\section*{Shortest edge fragment: dropping the assumption of small jogs}

To first order in their amplitude, alternating jogs of fragment length $L$ on a long straight edge leave no ripple in the image when $L\le\lambda/[2(1+\sigma)\mathrm{NA}]$. We derive this bound and then drop the assumption that the jogs are small. The bound survives. The first correction is a uniform displacement of the contour, quadratic in the amplitude.

\subsection*{Model and conventions}

Imaging is scalar, monochromatic and in focus, and the mask is thin and binary. The pupil transmits with amplitude 1 below the spatial frequency $\mathrm{NA}/\lambda$ and blocks higher frequencies; $\lambda$ is the vacuum wavelength and $\mathrm{NA}$ the numerical aperture. Mask dimensions are referred to the wafer. Lengths are in units of $\ell=\lambda/\mathrm{NA}$ and frequencies in units of $1/\ell$, except where $\ell$ or $\lambda$ is written.

Mutually incoherent source points $(p,q)$ fill the disc $p^2+q^2<\sigma^2$ uniformly, with $0<\sigma\le1$. The intensity is $I=\langle|E|^2\rangle$, where $E$ is the image field of one source point and the brackets denote the source average. A clear mask gives $I=1$.

The edge is infinite and runs along $y$. With $\Theta$ the unit step, the mask transmission is
\begin{equation}
t(x,y)=\Theta\bigl(x-a\,s(y)\bigr),\qquad
s(y)=\sum_{n\ \mathrm{odd}}\frac{2}{i\pi n}\,e^{i\pi ny/L}.
\end{equation}
The square wave $s$ equals $+1$ on $0<y<L$ and $-1$ on $L<y<2L$. The amplitude is $a$, each jog has height $2a$, and the clear side is at large positive $x$. The contour is the line $I=I_{\rm th}$, with the threshold chosen so that the straight edge ($a=0$) prints at $x=0$.

\subsection*{Diffraction orders}

Write $t=\sum_n t_n(x)\,e^{i\pi ny/L}$. For any $a$ the nonzero coefficients are
\begin{equation}\label{eq:orders}
t_0=\frac{\Theta(x+a)+\Theta(x-a)}{2},\qquad
t_n=-\frac{\Theta(x+a)-\Theta(x-a)}{i\pi n}\quad(n\ \mathrm{odd}).
\end{equation}
Let $\tilde t_n(f)=\int t_n\,e^{-2\pi ifx}\,dx$. A source point sends the component $(f,\,n/(2L))$ to the pupil position $(f+p,\,q+n/(2L))$. Order $n$ therefore crosses the pupil along a chord of half-length
\begin{equation}\label{eq:chord}
w_n=\sqrt{\max\Bigl\{0,\;1-\Bigl(q+\frac{n}{2L}\Bigr)^2\Bigr\}},\qquad
w\equiv w_0=\sqrt{1-q^2}.
\end{equation}
Apart from a common phase factor, the field is
\begin{equation}\label{eq:field}
E(x,y)=\sum_n e^{i\pi ny/L}\int_{-w_n-p}^{w_n-p}\tilde t_n(f)\,e^{2\pi ifx}\,df .
\end{equation}

The straight edge has the single order $n=0$, with spectrum $\frac12\delta(f)+\mathrm{PV}\,1/(2\pi if)$, where PV is the principal value. Since $\sigma\le1$, we have $w>|p|$, and the chord contains $f=0$. The straight-edge field is
\begin{equation}\label{eq:F}
F(x)=\frac12+\frac{1}{2\pi i}\,\mathrm{PV}\!\int_{-w-p}^{w-p}\frac{e^{2\pi ifx}}{f}\,df .
\end{equation}
Differentiate under the integral and set $x=0$:
\begin{equation}\label{eq:F0}
F(0)=\frac12+\frac{i\Lambda}{2\pi},\qquad F'(0)=2w,\qquad F''(0)=-4\pi i\,pw,
\end{equation}
where $\Lambda=\ln[(w+p)/(w-p)]$. The straight-edge image $I_0=\langle|F|^2\rangle$ then has the threshold and slope
\begin{equation}\label{eq:slope}
I_{\rm th}=I_0(0)=\frac14+\frac{\langle\Lambda^2\rangle}{4\pi^2},\qquad
I_0'(0)=2\langle w\rangle .
\end{equation}

\subsection*{Where smallness enters}

Linearising \eqref{eq:orders} in $a$ makes two replacements:
\begin{equation}\label{eq:lin}
t_n\to-\frac{2a}{i\pi n}\,\delta(x)\quad(n\ \mathrm{odd}),\qquad t_0\to\Theta(x).
\end{equation}
By \eqref{eq:field}, the field at $x=0$ changes by
\begin{equation}
\delta E=-\sum_{n\ \mathrm{odd}}\frac{4a\,w_n}{i\pi n}\,e^{i\pi ny/L}.
\end{equation}
The intensity changes by $\delta I=2\,\mathrm{Re}\langle F(0)^*\,\delta E\rangle$. The term in $\Lambda$ averages to zero, because $\Lambda$ is odd in $p$ and $w_n$ does not depend on $p$. The symmetry $q\to-q$ gives $\langle w_{-n}\rangle=\langle w_n\rangle$. The contour moves by $-\delta I/I_0'(0)$, that is by
\begin{equation}\label{eq:ripple}
\delta x(y)=\frac{4a}{\pi}\sum_{n=1,3,\dots}\frac{\langle w_n\rangle}{n\,\langle w\rangle}\,\sin\frac{\pi ny}{L}.
\end{equation}
By \eqref{eq:chord}, $\langle w_n\rangle$ is positive if $|n|/(2L)<1+\sigma$ and zero otherwise. The order $n=1$ is the last to leave the pupil as $L$ shrinks. Hence the first-order ripple vanishes if and only if
\begin{equation}\label{eq:Lc}
L\le L_c=\frac{\lambda}{2(1+\sigma)\,\mathrm{NA}} .
\end{equation}

\subsection*{Finite amplitude below the bound}

Take $L\le L_c$ from here on. The chords \eqref{eq:chord} do not depend on $a$, so every order $n\ne0$ is blocked whatever its amplitude. The first replacement in \eqref{eq:lin} thus has no effect on the image, and there is no ripple at any order in $a$.

The second replacement does affect the image. The true $t_0$ is a step with a strip of width $2a$ and amplitude transmission $\frac12$. Its field is the mean of two shifted straight-edge fields:
\begin{equation}\label{eq:mean}
E(x)=\frac{F(x+a)+F(x-a)}{2}=F(x)+\frac{a^2}{2}F''(x)+O(a^4).
\end{equation}
This field is even in $a$ and independent of both $y$ and $L$. The intensity is
\begin{equation}
I(x)=I_0(x)+a^2\,\mathrm{Re}\langle F^*F''\rangle+O(a^4).
\end{equation}
From \eqref{eq:F0}, $\mathrm{Re}(F^*F'')=-2pw\Lambda$ at $x=0$. Near the nominal edge, therefore,
\begin{equation}
I(x)-I_{\rm th}=2\langle w\rangle\,x-2a^2\langle pw\Lambda\rangle+O(x^2,\,a^2x,\,a^4).
\end{equation}
Set the left side to zero and restore $\ell$. The contour lies at $x=\Delta$, with
\begin{equation}\label{eq:shift}
\Delta=C(\sigma)\,\frac{a^2}{\ell}+O\!\left(\frac{a^4}{\ell^3}\right),\qquad
C(\sigma)=\frac{\langle pw\Lambda\rangle}{\langle w\rangle}.
\end{equation}
Since $\Lambda$ has the sign of $p$, $C$ is positive. The contour moves into the clear side, although the jogs leave the clear area of the mask unchanged.

\subsection*{The source averages}

At fixed $q$ the source covers $|p|<b$, with $b=\sqrt{\sigma^2-q^2}$. The denominator of $C$ is
\begin{equation}\label{eq:W}
\langle w\rangle=\frac{4}{\pi\sigma^2}\int_0^\sigma\sqrt{(1-q^2)(\sigma^2-q^2)}\,dq .
\end{equation}
For the numerator define $N(\sigma)=\pi\sigma^2\langle pw\Lambda\rangle$, the integral of $pw\Lambda$ over the disc, and take $\sigma<1$. The integrand is even in $p$, and $\partial b/\partial\sigma=\sigma/b$, so
\begin{equation}
\frac{dN}{d\sigma}=2\sigma J,\qquad
J(\sigma)=\int_{-\sigma}^{\sigma}w\,\ln\frac{w+b}{w-b}\,dq .
\end{equation}
Differentiate once more. The integrand of $J$ vanishes at the limits, and $w^2-b^2=1-\sigma^2$:
\begin{equation}
\frac{dJ}{d\sigma}=\frac{2\sigma}{1-\sigma^2}\int_{-\sigma}^{\sigma}\frac{1-q^2}{b}\,dq
=\frac{\pi\sigma(2-\sigma^2)}{1-\sigma^2}.
\end{equation}
Integration from $J(0)=0$ gives $J=\frac{\pi}{2}[\sigma^2-\ln(1-\sigma^2)]$. A second integration from $N(0)=0$ gives
\begin{equation}\label{eq:M}
\langle pw\Lambda\rangle=\frac12\left[1+\frac{\sigma^2}{2}+\frac{1-\sigma^2}{\sigma^2}\ln(1-\sigma^2)\right].
\end{equation}
For $\sigma\to0$, $C\simeq\sigma^2/2$, so the quadratic shift disappears in the coherent limit. For $\sigma\to1$ the two averages tend to $3/4$ and $8/(3\pi)$, and $C\to9\pi/32$.

The coefficient $C$ of the quadratic shift, from \eqref{eq:W} and \eqref{eq:M}, is plotted against $\sigma$; it is the same for every $L\le L_c$. It follows $\sigma^2/2$ for a small source, then rises above that parabola and grows steadily towards $9\pi/32$. At $\sigma=0.9$, the value marked for the example below, $C=0.574$, whereas the small-source limit would give only 0.405.

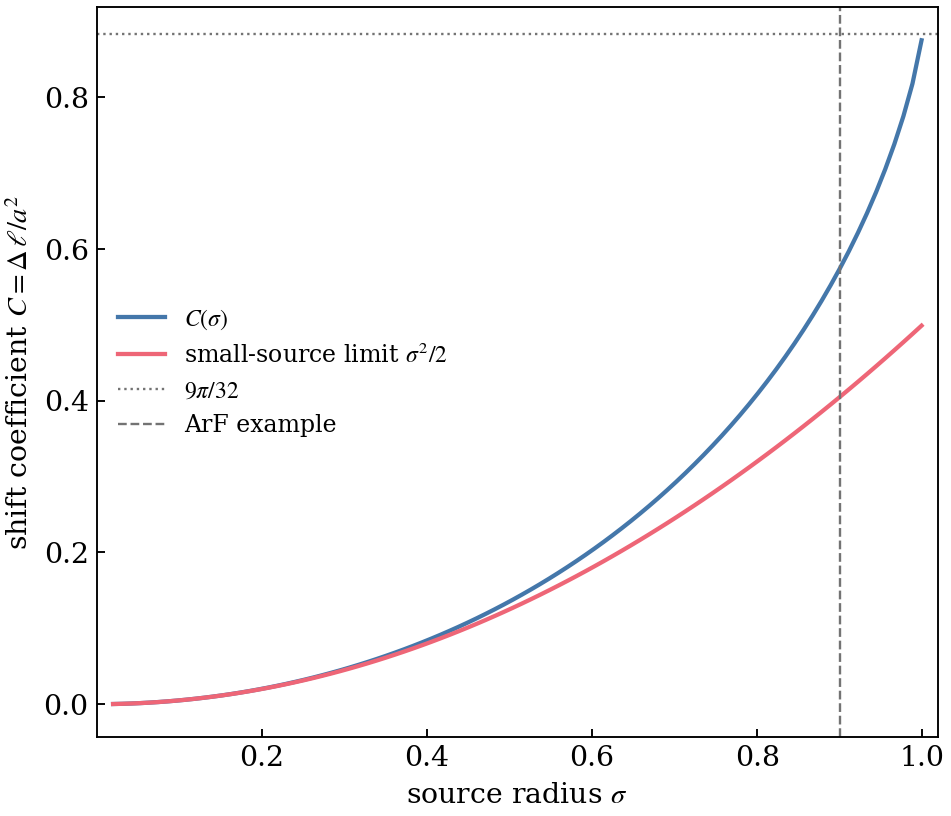

\subsection*{Size for ArF immersion}

Take $\lambda=193$ nm, $\mathrm{NA}=1.35$ and $\sigma=0.9$. All values below belong to the scalar thin-mask model with the threshold \eqref{eq:slope}, here $I_{\rm th}=0.289$. The length unit is $\ell=143$ nm, and the bound \eqref{eq:Lc} is $L_c=37.6$ nm. Equations \eqref{eq:W} and \eqref{eq:M} give $\langle w\rangle=0.884$ and $\langle pw\Lambda\rangle=0.508$. Hence $C=0.574$, and to second order
\begin{equation}\label{eq:num}
\Delta=\frac{a^2}{\ell/C},\qquad \ell/C=249\ \mathrm{nm}.
\end{equation}
Assume a fragment length of 30 nm, which is below $L_c$, and the three amplitudes in the table. The first-order displacement \eqref{eq:ripple} is zero for each.

\begin{center}
\begin{tabular}{cccc}
\hline
assumed $a$ (nm) & $a/\ell$ & $\Delta$ (nm) & $\Delta/a$ (\%)\\
\hline
2 & 0.014 & 0.016 & 0.80\\
5 & 0.035 & 0.10 & 2.0\\
10 & 0.070 & 0.40 & 4.0\\
\hline
\end{tabular}
\end{center}

At $a=10$ nm, a numerical solution of $I=I_{\rm th}$ with the unexpanded field in \eqref{eq:mean} agrees with \eqref{eq:num} within 2\,\%. For an assumed placement tolerance $\varepsilon=0.25$ nm, the quadratic shift uses up the tolerance at $a=\sqrt{\varepsilon\ell/C}=7.9$ nm.

\subsection*{Consequence for fragmentation}

For $L\le L_c$ and $a$ small compared with $\ell$, the alternating pattern moves the contour line from $x=0$ to $x=\Delta$, given by \eqref{eq:shift}. By \eqref{eq:field}, translating the mask translates the image, so a uniform bias of the edge can produce or cancel the same displacement. At any amplitude, the field \eqref{eq:mean} for $L\le L_c$ is independent of $y$, so the jogs give no independent control of neighbouring fragments. Shortening $L$ further at fixed $a$ leaves the image unchanged, while the number of mask vertices per unit length of edge, $2/L$, grows.